\section*{Onset of the second subband in a mean-field triangular well}

\subsection*{Premises}

Electrons of charge $-e$ move in the half-space $z>0$ of a GaN channel, bounded by an impenetrable barrier at $z=0$. They occupy one isotropic parabolic band with twofold spin degeneracy, and one constant mass $m$ governs the motion along $z$ and in the plane. The permittivity is $\varepsilon$ (SI units) and the sheet density is $n_s$. The electrons are independent particles in the potential energy $eFz$, with a uniform field $F$. Unless a part states otherwise, $T=0$, and a positive sheet charge at the interface compensates the electrons, so that the electrostatic field vanishes behind the gas.

If $N(z)$ electrons per unit area lie between $0$ and $z$, Gauss's law gives the field $e[n_s-N(z)]/\varepsilon$ at $z$. The model replaces this field everywhere by its average over the electrons,
\begin{equation}
F=\frac{1}{n_s}\int_0^{n_s}\frac{e\,(n_s-N)}{\varepsilon}\,dN=\frac{e n_s}{2\varepsilon}.
\label{field}
\end{equation}

For numbers, take an assumed polaron-dressed mass $m=0.23\,m_0$, where $m_0$ is the free-electron mass. Take $\varepsilon/\varepsilon_0=10.4$, the static dielectric constant of GaN along the $c$ axis (compiled room-temperature value, Ioffe Institute), and treat it as independent of temperature. All numbers below belong to this model.

\subsection*{1. Dimensional analysis}

\emph{Find how the onset density depends on $m$ and $\varepsilon$ without solving for the levels.}

The Schr\"odinger equation and the filling of its levels contain four quantities: $\hbar$, $m$, $e^2/\varepsilon$ and $n_s$. The first three are dimensionally independent and define a length and an energy,
\begin{equation}
a_B=\frac{4\pi\varepsilon\hbar^2}{me^2},\qquad R^*=\frac{\hbar^2}{2ma_B^2}.
\end{equation}
By Buckingham's theorem there is one independent dimensionless group, $\nu=n_sa_B^2$. The onset is a condition on $\nu$, so its density is a pure number times $a_B^{-2}\propto(m/\varepsilon)^2$. Every energy at onset is a pure number times $R^*\propto m/\varepsilon^2$. At fixed $n_s$, a small mass or a large permittivity is equivalent to a high density, and the opposite limits are equivalent to a low density.

For the channel, $a_B=2.39$ nm and $R^*=28.9$ meV.

\subsection*{2. The onset density}

\emph{Determine the pure number.}

Equation~\eqref{field} reads $eF=2\pi\hbar^2n_s/(ma_B)$. The length and energy scales of the well are therefore
\begin{equation}
\ell=\left(\frac{\hbar^2}{2meF}\right)^{1/3}=\frac{a_B}{(4\pi\nu)^{1/3}},\qquad
E_0=eF\ell=(4\pi\nu)^{2/3}R^*.
\end{equation}
With $z=\ell\zeta$ and $E=\alpha E_0$, the Schr\"odinger equation becomes $-\psi''+\zeta\psi=\alpha\psi$. Its decaying solution is $\mathrm{Ai}(\zeta-\alpha)$, and $\psi(0)=0$ requires $-\alpha$ to be a zero $a_i$ of the Airy function. The subband edges are
\begin{equation}
E_i=\alpha_iE_0,\qquad \alpha_i=|a_i|,
\end{equation}
with $\alpha_1=2.338$, $\alpha_2=4.088$ and $\alpha_3=5.521$. Write $\Delta=\alpha_2-\alpha_1=1.750$.

Each subband has the density of states $D=m/(\pi\hbar^2)$, spin included, and holds $n_i=D(E_F-E_i)$ electrons per unit area if $E_i<E_F$. Since $n_s/D=2\pi\nu R^*$, the filling condition with $\eta=E_F/E_0$ is
\begin{equation}
s\equiv\frac{n_s}{DE_0}=\left(\frac{\pi\nu}{2}\right)^{1/3}=\sum_{\alpha_i<\eta}(\eta-\alpha_i).
\label{fill}
\end{equation}
The sum increases with $\eta$, so the subbands fill in order as $n_s$ grows. The second starts at $\eta=\alpha_2$, where $s=\Delta$:
\begin{equation}
\boxed{\,n_c=\frac{2}{\pi}\,\frac{(|a_2|-|a_1|)^3}{a_B^2}=\frac{3.41}{a_B^2}\,}
\label{onset}
\end{equation}
At this density $4\pi\nu=(2\Delta)^3$. Hence $\ell=a_B/(2\Delta)$, and the subband gap is
\begin{equation}
E_c=\frac{n_c}{D}=4\Delta^3R^*.
\end{equation}
The channel has $n_c=5.96 \times 10^{13}$ cm$^{-2}$ and $E_c=620$ meV, with $\ell=0.684$ nm and $F=0.518$ V/nm at onset.

\subsection*{3. Small and large density}

\emph{Describe the filling below the onset, just above it and far above it.}

Put $x=n_s/n_c$. Then $s=\Delta x^{1/3}$, and the gap is $E_2-E_1=E_cx^{2/3}$ at every density.

\paragraph{Below the onset.} For $x\le1$ the first subband holds all electrons, so $E_F-E_1=E_cx$ and
\begin{equation}
E_2-E_F=E_c\,x^{2/3}\left(1-x^{1/3}\right).
\label{margin}
\end{equation}
As $x\to0$ the gap closes, but $E_F-E_1$ vanishes faster. The distance $E_2-E_F$ approaches the full gap, with relative correction $-x^{1/3}$. The derivative of Eq.~\eqref{margin} is $E_c(\tfrac23x^{-1/3}-1)$, so the distance has its maximum $4E_c/27$ at $x=8/27$. This is the crossover between a regime where the gap grows faster than the Fermi energy and one where the Fermi energy catches up.

For example, $n_s=1.0 \times 10^{13}$ cm$^{-2}$ gives $x=0.168$, a gap of $189$ meV and $E_2-E_F=84.6$ meV.

\paragraph{Just above the onset.} With two subbands occupied, Eq.~\eqref{fill} gives $s=2\eta-\alpha_1-\alpha_2$, or $\eta-\alpha_2=(s-\Delta)/2$. Dividing by $s$,
\begin{equation}
\frac{n_2}{n_s}=\frac12\left(1-x^{-1/3}\right).
\end{equation}
For $x=1+\delta$ with $0\le\delta\ll1$,
\begin{equation}
\frac{n_2}{n_c}=\frac{x-x^{2/3}}{2}=\frac{\delta}{6}+\frac{\delta^2}{18}+O(\delta^3).
\label{above}
\end{equation}
The second subband initially takes one sixth of the added electrons. At a fixed gap it would take one half; the difference arises because the added electrons raise $F$ and widen the gap.

The gap $E_2-E_1$ at first outruns the Fermi energy $E_F-E_1$, which catches up with it at $x=1$, where both equal 620 meV. The curves show these energies and their difference against $x$ for the model channel at $T=0$, with $m=0.23\,m_0$ and $\varepsilon/\varepsilon_0=10.4$. The difference $E_2-E_F$ peaks at 91.9 meV at $x=8/27$ and changes sign at the onset, where its slope halves because two subbands now share the added electrons.

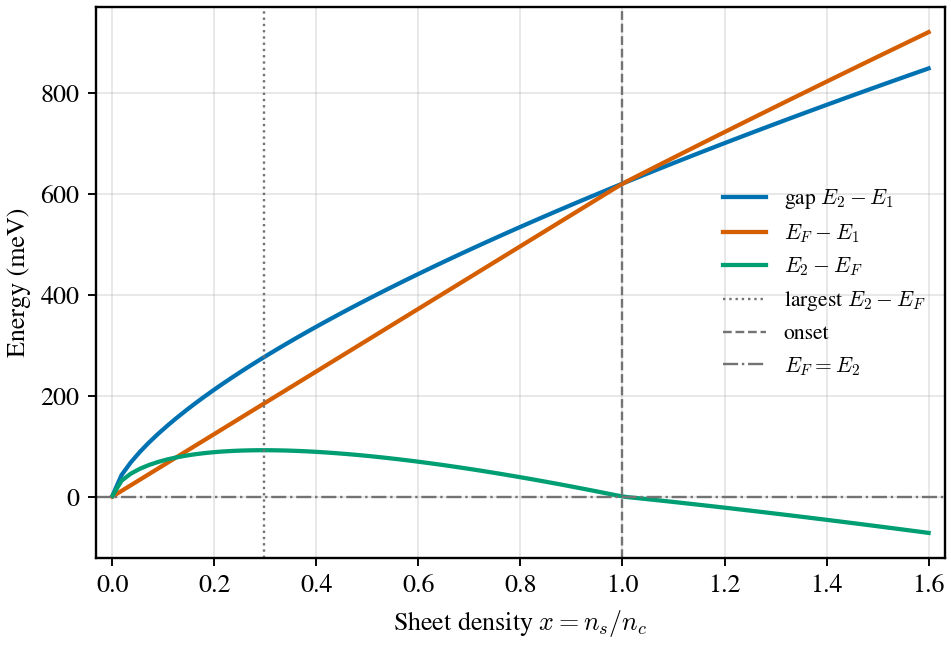

\paragraph{Far above the onset.} Setting $\eta=\alpha_j$ in Eq.~\eqref{fill} gives the onset of subband $j$:
\begin{equation}
n_c^{(j)}=\frac{2s_j^3}{\pi a_B^2},\qquad s_j=j\alpha_j-\sum_{i=1}^{j}\alpha_i.
\end{equation}
The two-subband range thus ends at $n_c^{(3)}=18.3\,n_c$. For large index the Airy zeros obey
\begin{equation}
\alpha_i=\left[\tfrac{3\pi}{2}\left(i-\tfrac14\right)\right]^{2/3}\left[1+O(i^{-2})\right].
\label{zeros}
\end{equation}
The Euler--Maclaurin formula gives $\sum_{i\le j}\alpha_i=\tfrac35(j-\tfrac14)\alpha_j+\tfrac12\alpha_j+O(1)$. Therefore $s_j=\tfrac25(j-\tfrac78)\alpha_j+O(1)$, and cubing yields
\begin{equation}
n_c^{(j)}a_B^2=\frac{36\pi}{125}\,j^5\left[1-\frac{25}{8j}+O(j^{-5/3})\right].
\end{equation}
The number of occupied subbands grows as $\nu^{1/5}$ at large $\nu$.

\subsection*{4. Small and large fixed charge}

\emph{Add a fixed negative charge $-eN_d$ per unit area behind the gas, also compensated at the interface. Find the onset and its dependence on $m/\varepsilon$.}

The fixed charge adds $eN_d/\varepsilon$ to the field, so $F=e(n_s+2N_d)/(2\varepsilon)$. There is a second dimensionless group, $d=N_d/n_c$, where $n_c$ keeps the value of Eq.~\eqref{onset}. The gap becomes $E_c(x+2d)^{2/3}$. Equating it to $E_cx$ gives the onset $x_d$:
\begin{equation}
x_d^{3/2}-x_d=2d.
\label{cubic}
\end{equation}
The left side is negative for $0<x_d<1$ and increases from zero without bound for $x_d\ge1$. Each $d\ge0$ therefore has one positive root, which rises with $d$.

\paragraph{Small $d$.} With $x_d=1+u$, Eq.~\eqref{cubic} becomes $u/2+3u^2/8+O(u^3)=2d$. Iteration gives
\begin{equation}
x_d=1+4d-12d^2+O(d^3).
\label{smalld}
\end{equation}
To first order the onset density rises by $4N_d$, independently of $m$ and $\varepsilon$.

\paragraph{Large $d$.} Write $x_d=(2d)^{2/3}[1+x_d/(2d)]^{2/3}$ and iterate:
\begin{equation}
x_d=(2d)^{2/3}\left[1+\tfrac23(2d)^{-1/3}+O(d^{-2/3})\right].
\end{equation}
The leading onset density is $2\Delta\,\pi^{-1/3}(N_d/a_B)^{2/3}$.

\paragraph{Crossover.} Electrons and fixed charge contribute equally to $F$ when $x_d=2d$. Equation~\eqref{cubic} then gives $x_d=4$ and $d=2$.

The onset density $n=x_dn_c$ satisfies $n^3=n_c(n+2N_d)^2$. Logarithmic differentiation at fixed $N_d$, with $n_c\propto(m/\varepsilon)^2$, gives
\begin{equation}
p\equiv\frac{\partial\ln n}{\partial\ln(m/\varepsilon)}=\frac{2(x_d+2d)}{x_d+6d}.
\end{equation}
Since $d\propto(\varepsilon/m)^2$, the exponent tends to $2$ for large $m/\varepsilon$ and to $2/3$ for small $m/\varepsilon$. It equals $1$ at the crossover.

An assumed $N_d=1.0 \times 10^{12}$ cm$^{-2}$ gives $d=0.0168$, on the small side of the crossover. The root of Eq.~\eqref{cubic} is $x_d=1.0641$, against $1.0638$ from Eq.~\eqref{smalld}, and $p=1.88$.

\subsection*{5. Low and high temperature}

\emph{For $N_d=0$ and $T>0$, define the onset by $\mu=E_2$, where $\mu$ is the chemical potential. Find its limits, and the occupation of the second subband below it.}

Temperature introduces the group $t=k_BT/E_c$. Integrating the Fermi--Dirac distribution over a subband gives
\begin{equation}
n_i=Dk_BT\,\ln\left[1+\exp\frac{\mu-E_i}{k_BT}\right].
\label{occupation}
\end{equation}
With $\theta=k_BT/E_0=\Delta t\,x^{-2/3}$, the condition $\mu=E_2$ reads
\begin{equation}
s=\Delta x^{1/3}=\theta\sum_{i}\ln\left[1+\exp\frac{\alpha_2-\alpha_i}{\theta}\right].
\label{thermal}
\end{equation}
The first term equals $\Delta+\theta\ln[1+\exp(-\Delta/\theta)]$, so every term increases with $\theta$. Both $x$ and $t=\theta x^{2/3}/\Delta$ then increase with $\theta$. Each temperature has one onset $x_T$, which rises with $T$.

\paragraph{Low temperature.} For $\theta\ll1$, Eq.~\eqref{thermal} reduces to $s=\Delta+\theta\ln2$, up to terms exponentially small in $1/\theta$. Multiplying by $x^{2/3}/\Delta$ gives $x_T-x_T^{2/3}=t\ln2$. The expansion in Eq.~\eqref{above} inverts this to
\begin{equation}
x_T=1+3t\ln2-3(t\ln2)^2+O(t^3).
\label{lowT}
\end{equation}
At $T=300$ K, $t=0.0417$ and Eq.~\eqref{lowT} gives $x_T=1.0842$. Solving Eq.~\eqref{thermal} numerically with the four lowest levels gives $1.0844$.

\paragraph{High temperature.} By Eq.~\eqref{zeros}, the number of levels below $\alpha$ differs from $2\alpha^{3/2}/(3\pi)$ by a bounded amount. For $\theta\gg1$, replacing the sum by an integral with level density $\sqrt{\alpha}/\pi$ therefore changes $s$ by $O(\theta)$. Integration by parts gives
\begin{equation}
s=\frac{\theta^{5/2}}{2\sqrt{\pi}}\,\mathcal F_{3/2}\!\left(\frac{\alpha_2}{\theta}\right)+O(\theta),\qquad
\mathcal F_k(y)=\frac{1}{\Gamma(k+1)}\int_0^\infty\frac{u^k\,du}{1+\exp(u-y)}.
\end{equation}
Because $\mathcal F_{3/2}'=\mathcal F_{1/2}$, this expands to $s=K\theta^{5/2}[1+b/\theta+O(\theta^{-3/2})]$, with
\begin{equation}
K=\frac{\mathcal F_{3/2}(0)}{2\sqrt{\pi}}=0.245,\qquad
b=\alpha_2\,\frac{\mathcal F_{1/2}(0)}{\mathcal F_{3/2}(0)}=3.61.
\end{equation}
Inserting $s=\Delta x^{1/3}$ and $\theta=\Delta t\,x^{-2/3}$ gives
\begin{equation}
x_T=\left(\frac{t}{t_\times}\right)^{5/4}\left[1+\frac{b}{2\theta}+O(\theta^{-3/2})\right],\qquad
t_\times=\left(K\Delta^{3/2}\right)^{-2/5}=1.26.
\end{equation}
To leading order $\theta=\Delta^{1/2}K^{-1/3}t^{1/6}$. Thus $\theta\gg1$ holds as $t\to\infty$, and the relative correction decays as $t^{-1/6}$. The leading high-temperature term meets the zero-temperature value $x_T=1$ at the crossover $t=t_\times$.

\paragraph{Occupation below the onset.} Put $w=\exp[(\mu-E_1)/k_BT]$ and $q=\exp(-x^{2/3}/t)$. Equation~\eqref{occupation} becomes $n_1=n_ct\ln(1+w)$ and $n_2=n_ct\ln(1+qw)$.

If $t\ll x$ and $t\ll x^{2/3}-x$, the upper subbands hold an exponentially small share of the electrons. Then $w\simeq\exp(x/t)$, $qw\ll1$, and
\begin{equation}
n_2\simeq n_c\,t\,\exp\left(-\frac{x^{2/3}-x}{t}\right).
\end{equation}
The activation energy is the distance in Eq.~\eqref{margin}. Its maximum shows that this regime requires $T\ll T^*=4E_c/(27k_B)$. Near the onset $x^{2/3}-x\simeq(1-x)/3$, so the activated regime ends at $1-x\sim3t$.

If instead $x\ll t$, the bound $n_1\le n_s$ gives $\ln(1+w)\le x/t$, so that $w\ll1$ and
\begin{equation}
\frac{n_2}{n_1}=q\left[1+\tfrac12(1-q)\,w+O(w^2)\right].
\end{equation}
For $t\ll1$ this ratio crosses over from exponentially small to order one at $x=t^{3/2}$, where $x/t=t^{1/2}\ll1$ as required. For $t\ll1$ the first subband therefore dominates the second throughout $t^{3/2}\ll x\le1$. The limits do not commute: $n_2/n_1$ tends to $0$ if $T\to0$ is taken first, and to $1$ if $n_s\to0$ is taken first.

\subsection*{6. Crossovers of the model channel}

\emph{Collect the scales.}

\begin{center}
\begin{tabular}{lll}
\hline
Crossover & Condition & Value\\
\hline
Thermal filling at $300$ K & $n_s=t^{3/2}n_c$ & $5.07 \times 10^{11}$ cm$^{-2}$\\
Largest $E_2-E_F$ & $n_s=8n_c/27$ & $1.77 \times 10^{13}$ cm$^{-2}$\\
Second subband starts & $n_s=n_c$ & $5.96 \times 10^{13}$ cm$^{-2}$\\
Third subband starts & $n_s=n_c^{(3)}$ & $1.09 \times 10^{15}$ cm$^{-2}$\\
Equal field contributions at onset & $N_d=2n_c$ & $1.19 \times 10^{14}$ cm$^{-2}$\\
Activated regime closes & $T=T^*$ & $1070$ K\\
Onset asymptotes meet & $T=t_\times E_c/k_B$ & $9030$ K\\
\hline
\end{tabular}
\end{center}

The first density scales as $\varepsilon\,m^{1/2}T^{3/2}$, the other four densities as $m^2/\varepsilon^2$, and the two temperatures as $m/\varepsilon^2$.